Stretching an electron density uniformly raises $r_s$, the radius of the sphere that holds one electron on average, but leaves the reduced gradient $s$ unchanged. A small piece of the density therefore moves to the right along a single curve. The curves are evaluated from the closed-shell formulas of two density functionals, PBE and LYP. The correlation energy per electron follows from the height $F_c$ as

$$\varepsilon_c=-\frac{6.6\ \text{eV Å}}{r_s}\,F_c .$$

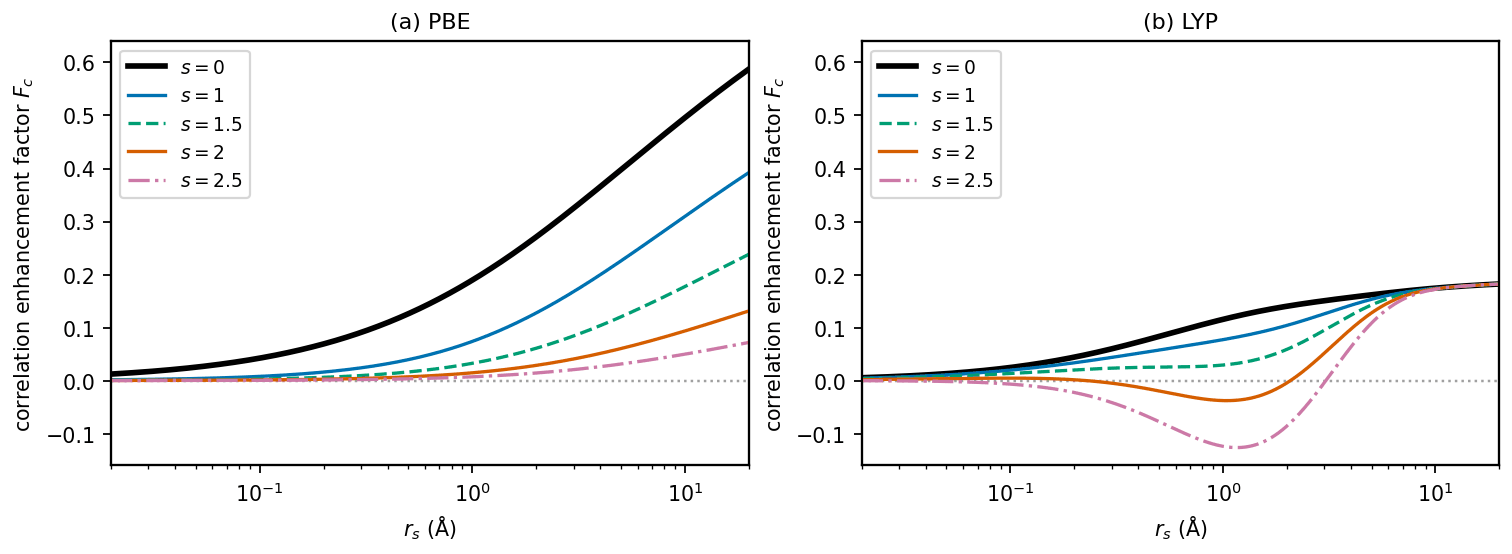

**Exercise.** A piece of density has $r_s=1$ Å and $s=2.5$. It is stretched tenfold in every direction. For each functional, find how much the gradient shifts $\varepsilon_c$ from its $s=0$ value, before and after stretching. Where could you drop the gradient dependence and stay within 0.01 eV per electron?

**Solution.** The shift is the vertical distance from the pink curve up to the black one, multiplied by the energy scale. That scale is 6.6 eV at $r_s=1$ Å and 0.66 eV at 10 Å.

| | Distance at 1 Å | Shift | Distance at 10 Å | Shift |
|---|---|---|---|---|
| PBE | 0.18 | 1.2 eV | 0.45 | 0.30 eV |
| LYP | 0.24 | 1.6 eV | below 0.005 | below 0.004 eV |

Only LYP after stretching meets the tolerance.

Before stretching, the gradient is a leading effect in both functionals. In PBE it removes nearly all of the correlation energy. In LYP the distance is about twice the height of the black curve, so $\varepsilon_c$ becomes positive.

After stretching, the PBE shift is smaller in eV only because the energy scale fell tenfold; the distance itself grew. In LYP the distance collapses. Its gradient term carries the factor $e^{-0.2533\,n^{-1/3}}$, with the density $n$ in atomic units, which falls from 0.46 to 0.0004 and overwhelms the growing prefactors.

"Low density" is thus no general licence to ignore gradients: at 10 Å they are negligible in LYP, yet still remove about nine tenths of the PBE correlation energy at this $s$.